# Ionisation-ladder time from Sn⁺ to Sn¹²⁺

## What I want to show

I follow tin ions that start in charge $p$ and climb to charge $q>p$ in a plasma whose electron density $n_e$ and electron temperature are held constant. I write $\Theta=k_BT_e$ for the temperature in energy units. The claim is that the mean time of first arrival at $q$ is

$$
\langle t_{p\to q}\rangle=\sum_{z=p}^{q-1}\frac{1}{n_e S_z(\Theta)} ,
$$

where $S_z$ is the rate coefficient for ionisation from charge $z$ to $z+1$. For a fixed pair $(p,q)$ the product

$$
K_{pq}(\Theta)\equiv n_e\langle t_{p\to q}\rangle=\sum_{z=p}^{q-1}\frac{1}{S_z(\Theta)}
$$

then depends on temperature alone.

My premises are these.

- Each ionisation raises the charge by one.
- There is no recombination, and no ion leaves the plasma region during the climb.
- The ions I follow release too few electrons to change $n_e$.
- The electrons have a Maxwellian energy distribution, and the ions are at rest relative to them.
- Each charge $z$ ionises from one level, with a cross-section $\sigma_z(E)$ that does not depend on density.

The last two premises fix what $S_z$ can depend on. With electron energy $E$ and speed $v=\sqrt{2E/m_e}$,

$$
S_z(\Theta)=\int_0^\infty \sigma_z(E)\,v(E)\,\frac{2}{\sqrt\pi}\,\frac{\sqrt E}{\Theta^{3/2}}\,e^{-E/\Theta}\,dE .
$$

The sole plasma parameter in this integral is $\Theta$. The ionisation frequency of one ion in charge $z$ is $\nu_z=n_eS_z$, and I take every $S_z$ on the ladder to be positive.

## Route 1: follow one ion and add its waiting times

Suppose an ion has just arrived in charge $z$. I set its clock to zero and let $Q_z(t)$ be the probability that it is still in charge $z$ at time $t$. In a short interval $dt$ it ionises with probability $\nu_z\,dt$, whatever time it has already spent there. Surviving to $t+dt$ means surviving to $t$ and then not ionising in $dt$:

$$
Q_z(t+dt)=Q_z(t)\,(1-\nu_z\,dt).
$$

This gives $dQ_z/dt=-\nu_zQ_z$ with $Q_z(0)=1$, so

$$
Q_z(t)=e^{-\nu_z t}.
$$

The waiting time $W_z$ has the probability density $-dQ_z/dt=\nu_ze^{-\nu_zt}$. Its mean is

$$
\langle W_z\rangle=\int_0^\infty t\,\nu_z e^{-\nu_z t}\,dt=\frac1{\nu_z}.
$$

Next I count visits. Charge rises by one at each event and never falls, so an ion on its way from $p$ to $q$ occupies each of the charges $p,p+1,\dots,q-1$ exactly once. Its arrival time is therefore

$$
t_{p\to q}=W_p+W_{p+1}+\dots+W_{q-1}.
$$

The mean of a sum is the sum of the means, which gives

$$
\langle t_{p\to q}\rangle=\sum_{z=p}^{q-1}\frac1{\nu_z}=\sum_{z=p}^{q-1}\frac1{n_eS_z(\Theta)} .
$$

That is the result.

The same picture gives the spread. The second moment of one wait is $2/\nu_z^2$, so its variance is $1/\nu_z^2$. The waits are independent, because the ionisation probability in each charge does not depend on the earlier history. Variances of independent quantities add:

$$
\operatorname{var}(t_{p\to q})=\sum_{z=p}^{q-1}\frac1{n_e^2S_z^2}.
$$

## Route 2: follow the populations and integrate over time

Here I put aside individual histories and start from the rate equations. Let $f_z$ be the fraction of the followed ions in charge $z$. I use the variable $s=n_et$, which removes the density from the equations:

$$
\frac{df_p}{ds}=-S_pf_p,\qquad
\frac{df_z}{ds}=S_{z-1}f_{z-1}-S_zf_z\quad(p<z<q).
$$

The initial condition is $f_p(0)=1$, with all other fractions zero.

**Arrival flux.** Let $R(s)$ be the fraction that has reached $q$ or gone beyond it. Conservation of ions gives

$$
1-R(s)=\sum_{z=p}^{q-1}f_z(s).
$$

When I add the rate equations from $p$ to $q-1$, the internal gains and losses cancel in pairs. What remains is the flux into charge $q$:

$$
\frac{dR}{ds}=S_{q-1}f_{q-1}.
$$

**Decay at large $s$.** The first equation gives $f_p=e^{-S_ps}$. The others have the solution

$$
f_z(s)=S_{z-1}\int_0^s f_{z-1}(s')\,e^{-S_z(s-s')}\,ds'.
$$

Let $\mu$ be the smallest of $S_p,\dots,S_{q-1}$. If $f_{z-1}(s)\le C(1+s)^ke^{-\mu s}$, the integral gives

$$
f_z(s)\le S_{z-1}C\,s\,(1+s)^k e^{-\mu s}\le S_{z-1}C\,(1+s)^{k+1}e^{-\mu s}.
$$

The bound holds for $f_p$ with $C=1$ and $k=0$, so by induction every $f_z$ below $q$ is bounded by a polynomial times $e^{-\mu s}$. Hence $f_z\to0$ and $s(1-R)\to0$ as $s\to\infty$, and all the integrals below converge.

**Mean arrival.** The mean of $s$ at arrival is weighted by the arrival flux. I integrate by parts:

$$
\langle s\rangle=\int_0^\infty s\,\frac{dR}{ds}\,ds
=\Big[-s(1-R)\Big]_0^\infty+\int_0^\infty(1-R)\,ds
=\sum_{z=p}^{q-1}A_z,
$$

where

$$
A_z=\int_0^\infty f_z\,ds .
$$

**The areas.** I integrate each rate equation from zero to infinity. For the first charge the left side is $0-1$, so

$$
-1=-S_pA_p\quad\Rightarrow\quad S_pA_p=1.
$$

For each later charge the fraction starts and ends at zero, so

$$
0=S_{z-1}A_{z-1}-S_zA_z\quad\Rightarrow\quad S_zA_z=S_{z-1}A_{z-1}=\dots=1 .
$$

Thus $A_z=1/S_z$ and

$$
\langle s\rangle=n_e\langle t_{p\to q}\rangle=\sum_{z=p}^{q-1}\frac1{S_z(\Theta)}=K_{pq}(\Theta).
$$

**A two-step check.** For $q=p+2$ and $S_p\ne S_{p+1}$ the rate equations give

$$
f_{p+1}=\frac{S_p}{S_{p+1}-S_p}\left(e^{-S_ps}-e^{-S_{p+1}s}\right).
$$

The flux-weighted mean, without the integration by parts, is

$$
\int_0^\infty s\,S_{p+1}f_{p+1}\,ds
=\frac{S_pS_{p+1}}{S_{p+1}-S_p}\left(\frac1{S_p^2}-\frac1{S_{p+1}^2}\right)
=\frac1{S_p}+\frac1{S_{p+1}} .
$$

This agrees with the general sum.

## What each route assumes

**Both routes.** Both use single-step ionisation, no recombination, no loss of ions, and constant $n_e$ and $\Theta$. The statement that $K_{pq}$ depends on temperature alone also needs the premises that made $S_z$ a function of $\Theta$.

**Route 1.** This route assumes a definite history for each ion, with every charge below $q$ visited once. The constant ionisation probability per unit time enters through $\langle W_z\rangle=1/\nu_z$. Adding the means does not require independent waits. For the variances I use independence, which makes the covariances of the waits vanish.

**Route 2.** This route assumes linear rate equations for fractions averaged over many ions, or equivalently for probabilities. It needs no statement about the order of events in one ion's history. It does need the initial populations, and I can relax the condition that all ions start in $p$. If the initial fractions $f_z(0)$ are spread over the charges from $p$ to $q-1$, the integrated equations become $S_zA_z=S_{z-1}A_{z-1}+f_z(0)$, and

$$
\langle s\rangle=\sum_{z=p}^{q-1}\frac{1}{S_z}\sum_{y=p}^{z}f_y(0).
$$

Each step is weighted by the fraction of ions that still have to make it.

Route 2 also shows what happens when the density varies at constant $\Theta$. I set $s=\int_0^t n_e(t')\,dt'$ and obtain the same equations in $s$. If this integral grows without bound, the mean of $s$ at arrival is still $K_{pq}(\Theta)$.

**Why recombination matters for the scaling.** Let an ion in charge $z$ also fall to $z-1$ at frequency $r_z$, with $r_p=0$. Let $\tau_z$ be the mean time from charge $z$ to the first arrival at $z+1$. The mean wait before either event is $1/(\nu_z+r_z)$, and the event is downward with probability $r_z/(\nu_z+r_z)$. After a downward event the ion must climb back to $z$ and then begin again:

$$
\tau_z=\frac1{\nu_z+r_z}+\frac{r_z}{\nu_z+r_z}\,(\tau_{z-1}+\tau_z)
\quad\Rightarrow\quad
\tau_z=\frac{1+r_z\tau_{z-1}}{\nu_z}.
$$

For two-body recombination I write $r_z=n_e\alpha_z(\Theta)$, and for three-body recombination $r_z=n_e^2\beta_z(\Theta)$. With $k_z=n_e\tau_z$ the two cases are

$$
k_z=\frac{1+\alpha_zk_{z-1}}{S_z},\qquad
k_z=\frac{1+n_e\beta_zk_{z-1}}{S_z}.
$$

In the first case the sum of the $k_z$ is longer than $K_{pq}$ but still a function of $\Theta$. In the second case it contains the density explicitly. The scaling with $n_et$ therefore survives two-body recombination with such coefficients, and fails once three-body recombination enters.

## Numbers for a model ladder

I now take $p=1$ and $q=12$, with Sn¹²⁺ as the EUV-emitting target charge. The given conditions are $\Theta=$ 40 eV, $n_e=$ 10²¹ cm⁻³ and a Nd:YAG laser wavelength of 1064 nm. For a cold collisionless plasma the critical density is

$$
n_c=\frac{\varepsilon_0m_e}{e^2}\left(\frac{2\pi c}{\lambda}\right)^2 ,
$$

which is 9.85 × 10²⁰ cm⁻³ here. The chosen density is 1.015 times $n_c$, so in this description the laser wave does not propagate in the layer. I take the layer's temperature to be held by heat conducted from the absorbing plasma in front of it.

For the rate coefficients I use a model ladder, so the times below belong to the model and not to measured tin data. The ionisation energies are $\chi_z=z\chi_1$ with an assumed $\chi_1=$ 18 eV. The cross-section is

$$
\sigma_z(E)=\frac{a}{E\chi_z}\ln\frac{E}{\chi_z}\quad(E>\chi_z),
$$

and zero below threshold, with an assumed strength $a=$ 2 × 10⁻¹³ cm² eV² for every charge.

With $u=E/\Theta$ and $x_z=\chi_z/\Theta$ the Maxwellian average becomes

$$
S_z=\sqrt{\frac{8}{\pi m_e\Theta}}\;\frac{a}{\chi_z}\int_{x_z}^{\infty}\ln\frac{u}{x_z}\,e^{-u}\,du .
$$

Integration by parts turns the integral into $E_1(x_z)=\int_{x_z}^\infty e^{-u}u^{-1}du$, so

$$
S_z=\sqrt{\frac{8}{\pi m_e\Theta}}\;\frac{a}{\chi_z}\,E_1\!\left(\frac{\chi_z}{\Theta}\right).
$$

Both $1/\chi_z$ and $E_1(\chi_z/\Theta)$ fall as $\chi_z$ rises, so each step of this ladder takes longer on average than the one before. Every second step gives:

| Step | $\chi_z$ (eV) | $S_z$ (cm³/s) | Mean wait (ps) |
|---|---:|---:|---:|
| 1 → 2 | 18 | 7.35 × 10⁻⁸ | 0.0136 |
| 3 → 4 | 54 | 4.92 × 10⁻⁹ | 0.203 |
| 5 → 6 | 90 | 8.17 × 10⁻¹⁰ | 1.22 |
| 7 → 8 | 126 | 1.81 × 10⁻¹⁰ | 5.52 |
| 9 → 10 | 162 | 4.65 × 10⁻¹¹ | 21.5 |
| 11 → 12 | 198 | 1.30 × 10⁻¹¹ | 76.8 |

The sum over all eleven steps is

- $K_{1,12}=$ 1.61 × 10¹¹ s cm⁻³,
- $\langle t_{1\to12}\rangle=$ 161 ps,
- standard deviation of the arrival time: 90.6 ps.

The last step takes 47.8 % of the mean time, and the last three together take 86.8 %. For an assumed pulse length of 10 ns, the pulse lasts 62.3 times the mean ladder time.

**Density and wavelength.** At fixed $\Theta$, doubling $n_e$ halves the mean time. If I place the ions exactly at the critical density, then

$$
\langle t_{p\to q}\rangle=\frac{K_{pq}(\Theta)}{n_c}
=\frac{e^2\lambda^2}{4\pi^2\varepsilon_0m_ec^2}\,K_{pq}(\Theta),
$$

which is 163 ps for this laser and this model. At equal temperature the ladder time at critical density grows as $\lambda^2$.

**Temperature.** From $dE_1/dx=-e^{-x}/x$ and $dx_z/d\ln\Theta=-x_z$ I get

$$
\frac{d\ln(1/S_z)}{d\ln\Theta}=\frac12-\frac{e^{-x_z}}{E_1(x_z)} .
$$

The sensitivity of the whole ladder is the average of these terms weighted by the mean waits:

$$
\frac{d\ln K_{pq}}{d\ln\Theta}
=\frac{\sum_z S_z^{-1}\left[\tfrac12-e^{-x_z}/E_1(x_z)\right]}{\sum_z S_z^{-1}} .
$$

For the model at 40 eV this is −4.84. The negative sign means that a hotter plasma shortens the climb. To first order, a 1 % rise in $\Theta$ shortens the mean time by 4.84 %, at any density for which the premises hold.

How hot must the plasma be for the mean climb from Sn⁺ to Sn¹²⁺ to fit within the laser pulse? The plot shows the model's $\langle t_{1\to12}\rangle$ against $\Theta$ at fixed $n_e=$ 10²¹ cm⁻³, with the assumed pulse length of 10 ns as a horizontal line. The curve crosses that line near 22 eV, well below the chosen 40 eV, and it falls more steeply on the cold side than on the hot side.

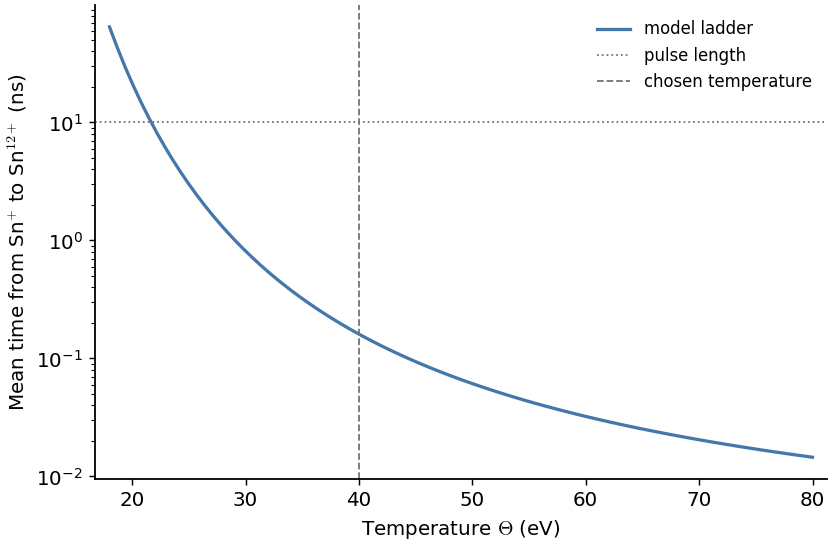

